# Sensitised injection rate into a band continuum

An excited dye $D^*$ on a semiconductor can exchange one electron with any of a continuum of band states. This page derives the rate, first for a band of general shape, then for a constant density of states and for a parabolic band. The case worked out at the end is hole injection from a model dye into a model valence band with the lattice constant of NiO.

## Conventions

$E$ is the energy of an electron and increases upwards. $T$ is the temperature, $k_B$ the Boltzmann constant, $\hbar$ the reduced Planck constant.

**Electron injection** is $D^* \to D^+ + e^-(E)$ with $E \ge E_C$, the conduction band edge. The level $E^*_{ox}$ is the electron energy at which this reaction has zero free energy change, so that
$$\Delta G(E) = E - E^*_{ox}.$$

**Hole injection** is $D^* + e^-(E) \to D^-$ with $E \le E_V$, the valence band edge. The electron leaves a filled band state and a hole stays behind. The level $E^*_{red}$ is the electron energy at which this reaction has zero free energy change, so that
$$\Delta G(E) = E^*_{red} - E.$$

Any interaction between the charged dye and the injected carrier is contained in these levels and is taken as the same for all band states.

## Premises

1. **Weak coupling.** Each transition follows Fermi's golden rule, the rates into different final states add, and return of the carrier to the dye is excluded.
2. **Classical nuclei.** The nuclear motion is classical and in thermal equilibrium in the initial state. It enters through one collective coordinate $q$, with parabolas of equal curvature before and after the transfer.
3. **Fixed electronic coupling.** The matrix element $V$ does not depend on $q$.
4. **One reorganisation energy.** $\lambda$ is the same for all band states.
5. **Counting.** Each band orbital provides one final state, and $\rho(E)$ is the number of band orbitals per unit energy.

## Step 1: rate for one band state

Scale $q$ so that the minima lie at $q=0$ and $q=1$:
$$U_i = \lambda q^2, \qquad U_f = \lambda (q-1)^2 + \Delta G .$$
Equal curvatures give equal classical partition functions, so the difference of the minima is the free energy change $\Delta G$. The energy gap is
$$U_f - U_i = \Delta G + \lambda - 2\lambda q .$$

With classical nuclei the golden rule for one final state reads
$$w = \frac{2\pi}{\hbar}|V|^2 \,\big\langle \delta(U_f-U_i)\big\rangle_i ,$$
where the average runs over the Boltzmann distribution of the initial state,
$$p(q) = \sqrt{\frac{\lambda}{\pi k_BT}}\; e^{-\lambda q^2/k_BT}.$$

The gap vanishes at $q_c = (\Delta G+\lambda)/(2\lambda)$, and its slope there has magnitude $2\lambda$. The delta function therefore gives $p(q_c)/(2\lambda)$:
$$w = \frac{2\pi}{\hbar}|V|^2\,\frac{1}{\sqrt{4\pi\lambda k_BT}}\exp\!\left[-\frac{(\Delta G+\lambda)^2}{4\lambda k_BT}\right].$$

For a single final state, $w$ is largest at $-\Delta G=\lambda$ and falls when the reaction is made still more favourable. That fall is the inverted region.

## Step 2: sum over the band

Let $f(E)$ be the Fermi function. An electron can enter a state only if the state is empty, with probability $1-f$. It can leave a state only if the state is filled, with probability $f$. Summing $w$ over the band gives, for electron injection,
$$k = \frac{2\pi}{\hbar}\int_{E_C}^{\infty}\! |V|^2\rho(E)\,[1-f(E)]\,\frac{e^{-(E-E^*_{ox}+\lambda)^2/4\lambda k_BT}}{\sqrt{4\pi\lambda k_BT}}\,dE ,$$
and for hole injection
$$k = \frac{2\pi}{\hbar}\int_{-\infty}^{E_V}\! |V|^2\rho(E)\,f(E)\,\frac{e^{-(E^*_{red}-E+\lambda)^2/4\lambda k_BT}}{\sqrt{4\pi\lambda k_BT}}\,dE .$$

The limits at infinity state a further premise: the band is continued to all depths.

Both integrals take one form. Define the depth $\varepsilon\ge 0$ into the band and the margin $\Delta$:

| | depth $\varepsilon$ | margin $\Delta$ |
|---|---|---|
| electron injection | $E-E_C$ | $E^*_{ox}-\lambda-E_C$ |
| hole injection | $E_V-E$ | $E_V-E^*_{red}-\lambda$ |

In both rows $\Delta G+\lambda = \varepsilon-\Delta$. With the width $s=\sqrt{4\lambda k_BT}$ and the coupling strength $W(\varepsilon)=|V|^2\rho$,
$$k = \frac{2\pi}{\hbar}\int_0^\infty W(\varepsilon)\,P(\varepsilon)\,g(\varepsilon-\Delta)\,d\varepsilon,\qquad g(u)=\frac{e^{-u^2/s^2}}{s\sqrt{\pi}} .$$
Here $P$ is the occupation factor, $1-f$ for electrons and $f$ for holes. The Gaussian $g$ has unit area and selects band states near the depth $\Delta$.

## Step 3: the occupation factor

Let $\varphi$ be the distance of the Fermi level from the band edge, measured into the gap: $\varphi=E_C-E_F$ for electrons and $\varphi=E_F-E_V$ for holes. In both cases
$$P(\varepsilon)=\frac{1}{1+e^{-(\varepsilon+\varphi)/k_BT}},\qquad 1-P=\frac{1}{1+e^{(\varepsilon+\varphi)/k_BT}}<e^{-\varphi/k_BT}.$$

Setting $P=1$ therefore overestimates $k$ by less than the fraction $e^{-\varphi/k_BT}$ of the $P=1$ rate. For $\varphi\gg k_BT$ the band may be treated as free of carriers, and $P=1$ is used in Steps 4 and 6.

## Step 4: constant density of states

Let $W(\varepsilon)=W_0=|V|^2\rho$. Substituting $u=(\varepsilon-\Delta)/s$,
$$k=\frac{2\pi}{\hbar}W_0\,\frac{1}{\sqrt\pi}\int_{-\Delta/s}^{\infty}e^{-u^2}du
=\frac{\pi}{\hbar}|V|^2\rho\;\mathrm{erfc}\!\left(-\frac{\Delta}{s}\right).$$

Written out for the two processes,
$$k_{el}=\frac{\pi}{\hbar}|V|^2\rho\,\mathrm{erfc}\!\left(\frac{E_C-E^*_{ox}+\lambda}{\sqrt{4\lambda k_BT}}\right),\qquad
k_{hole}=\frac{\pi}{\hbar}|V|^2\rho\,\mathrm{erfc}\!\left(\frac{E^*_{red}+\lambda-E_V}{\sqrt{4\lambda k_BT}}\right).$$

Three regimes follow.

- **Far above threshold**, $\Delta\gg s$: $\mathrm{erfc}\to2$, and $k$ tends to the plateau $2\pi|V|^2\rho/\hbar$.
- **At threshold**, $\Delta=0$: $\mathrm{erfc}(0)=1$, and $k$ is half the plateau.
- **Below threshold**, with $z=-\Delta/s>0$: on the range $u\ge z$ one has $1\le u/z$, hence
$$\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-u^2}du\le\frac{2}{\sqrt\pi}\int_z^\infty \frac{u}{z}\,e^{-u^2}du=\frac{e^{-z^2}}{z\sqrt\pi}.$$
The rate is then suppressed at least by the activation factor $e^{-\Delta^2/4\lambda k_BT}$ divided by $z\sqrt\pi$, relative to $\pi|V|^2\rho/\hbar$.

## Step 5: why the inverted region disappears

Keep $\lambda$, $T$ and $\varphi$ fixed and increase $\Delta$ by shifting the dye level. For constant $W$ and $P=1$,
$$\frac{dk}{d\Delta}=\frac{2\pi}{\hbar}W_0\,g(\Delta)>0 .$$

The statement holds more widely. Put $W=0$ for $\varepsilon<0$ and shift the integration variable:
$$k(\Delta)=\frac{2\pi}{\hbar}\int_{-\infty}^{\infty}W(\Delta+u)\,P(\Delta+u)\,g(u)\,du .$$
$P$ increases with depth. If $W$ does not decrease with depth, the integrand at each $u$ does not decrease with $\Delta$, and neither does $k$. Each single band state still has its own inverted region, but deeper states come into resonance as the shallower ones leave it.

The premise on $W$ matters. For a band of constant $W_0$ that ends at depth $B$, with $P=1$,
$$k=\frac{\pi}{\hbar}W_0\left[\mathrm{erf}\frac{\Delta}{s}+\mathrm{erf}\frac{B-\Delta}{s}\right],\qquad
\frac{dk}{d\Delta}=\frac{2\pi}{\hbar}W_0\,[g(\Delta)-g(B-\Delta)] .$$
The derivative changes sign at $\Delta=B/2$. Beyond that point the rate falls, because the Gaussian moves out of the far side of the band.

## Step 6: parabolic band

### Density and coupling

Consider a periodic crystal of volume $\Omega$ with $N$ formula units, one formula unit per primitive cell and one valence orbital per formula unit. The dye is coupled by a matrix element $v$ to one of these localised orbitals. A Bloch state has weight $1/N$ on each localised orbital, so $|V|^2=v^2/N$ for every state in the band. With $\Omega_c=\Omega/N$, the volume per formula unit, $|V|^2=v^2\,\Omega_c/\Omega$.

For an isotropic effective mass $m$, $\varepsilon=\hbar^2\kappa^2/2m$, where $\kappa$ is the wavenumber measured from the band edge. One orbital occupies the volume $(2\pi)^3/\Omega$ in wavevector space. The number of orbitals up to depth $\varepsilon$ is
$$n(\varepsilon)=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi\kappa^3}{3}=\frac{\Omega\,(2m\varepsilon)^{3/2}}{6\pi^2\hbar^3},
\qquad
\rho=\frac{dn}{d\varepsilon}=\frac{\Omega\,(2m)^{3/2}}{4\pi^2\hbar^3}\sqrt\varepsilon .$$
The crystal volume cancels in the product:
$$W(\varepsilon)=K\sqrt\varepsilon,\qquad K=\frac{v^2\,\Omega_c\,(2m)^{3/2}}{4\pi^2\hbar^3}.$$

### Reduced integral

With $x=\varepsilon/s$ and $y=\Delta/s$,
$$k=\frac{2\pi}{\hbar}K\sqrt{s}\;J(y),\qquad J(y)=\frac{1}{\sqrt\pi}\int_0^\infty\sqrt{x}\;e^{-(x-y)^2}dx .$$
At threshold the substitution $x^2=z$ gives $J(0)=\Gamma(3/4)/(2\sqrt\pi)$.

### Well above threshold

Let $y>0$ and $t=(x-y)/y$, so that $\sqrt x=\sqrt y\,\sqrt{1+t}$ with $t\ge-1$. Two bounds enclose $J$.

**Upper bound.** The square root is concave and lies below its tangent, $\sqrt{1+t}\le1+t/2$. Integrating over $x\ge0$,
$$J\le\sqrt y\left[\tfrac12\mathrm{erfc}(-y)+\frac{e^{-y^2}}{4\sqrt\pi\,y}\right]\le\sqrt y\left[1+\frac{e^{-y^2}}{4\sqrt\pi\,y}\right].$$

**Lower bound.** With $r=\sqrt{1+t}$,
$$\sqrt{1+t}-1-\frac t2+\frac{t^2}{2}=\frac{(r-1)^2\,[(r+1)^2-1]}{2}\ge0 ,$$
so $\sqrt{1+t}\ge1+t/2-t^2/2$. The right-hand side equals $(1+t)(2-t)/2$ and is negative for $t<-1$. Extending its integral to all real $x$ can therefore only lower the bound. Over the full Gaussian the mean of $t$ is zero and the mean of $t^2$ is $1/(2y^2)$, hence
$$J\ge\sqrt y\left[1-\frac{1}{4y^2}\right].$$

Both brackets tend to 1 as $y\to\infty$. For $\Delta\gg s$ the rate becomes
$$k\simeq\frac{2\pi}{\hbar}K\sqrt\Delta=\frac{v^2\,\Omega_c\,(2m)^{3/2}}{2\pi\hbar^4}\sqrt{\Delta} .$$
For electron injection this is $k\propto\sqrt{E^*_{ox}-\lambda-E_C}$, and for hole injection $k\propto\sqrt{E_V-E^*_{red}-\lambda}$. Since $W$ grows with depth, Step 5 applies and there is no inverted region.

## Illustration: model dye and model band with the lattice constant of NiO

The compiled cubic lattice constant of rock salt NiO is $a=$ 4.171 Å (listed by Liu, 2019). The cubic cell holds 4 formula units, so $\Omega_c=a^3/4=$ 18.1 Å³. The temperature is set to 300 K.

The valence band is a model parabolic band with one formula unit per primitive cell, as in Step 6. All other inputs are assumed parameters of this band and of a model dye:

| assumed parameter | value |
|---|---|
| driving energy $E_V-E^*_{red}$ | 0.8 eV |
| reorganisation energy $\lambda$ | 0.3 eV |
| coupling $v$ to one localised orbital | 20 meV |
| hole mass $m$, in free-electron masses | 1 |
| Fermi level above the band edge, $\varphi$ | 0.2 eV |

**Margin and width.** $\Delta=$ 0.500 eV and $s=$ 0.176 eV, so $y=$ 2.84.

**Occupation.** The bound of Step 3 is $e^{-\varphi/k_BT}=$ 4.4 × 10⁻⁴, so $P=1$ is used.

**Coupling strength.** At the depth $\Delta$, $W=K\sqrt\Delta=$ 0.0175 meV.

**Rate.** The integral is $J(y)=$ 1.671, which gives
$k=$ 1.65 × 10¹¹ s⁻¹, or a time constant $1/k=$ 6.04 ps.
The square-root law gives 1.67 × 10¹¹ s⁻¹. The lower bound guarantees that the ratio of the integral to the square-root law is at least 0.969.

**Test for an inverted region.** Raise the assumed driving energy to 1.0 eV and keep everything else. The rate into the band changes by the factor 1.19, an increase. The rate into a single state at the band edge would change by the factor 4.4 × 10⁻⁴, a decrease. In this model the deeper valence states keep hole injection from slowing down as the driving energy grows.

Step 5 is illustrated by plotting the hole injection rate into the parabolic band and into a single state at the band edge against the driving energy, each relative to its own value at $\Delta=0$, with $\lambda=$ 0.3 eV and $T=$ 300 K held fixed and $P=1$. Beyond $\Delta=0$ the single-state rate falls into its inverted region, while the rate into the band keeps rising.

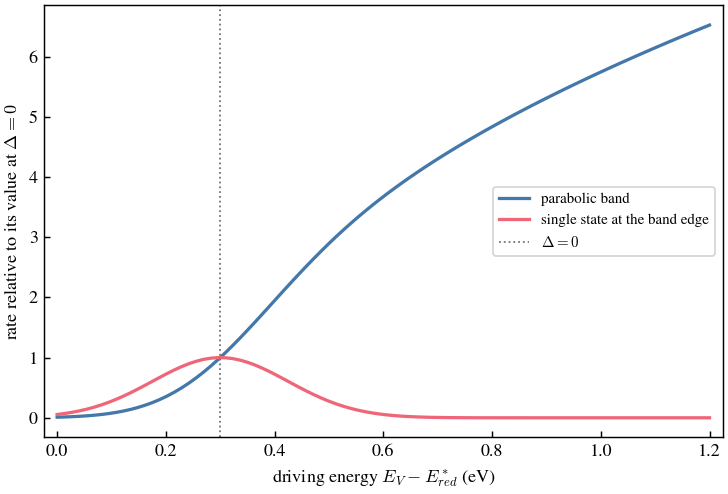

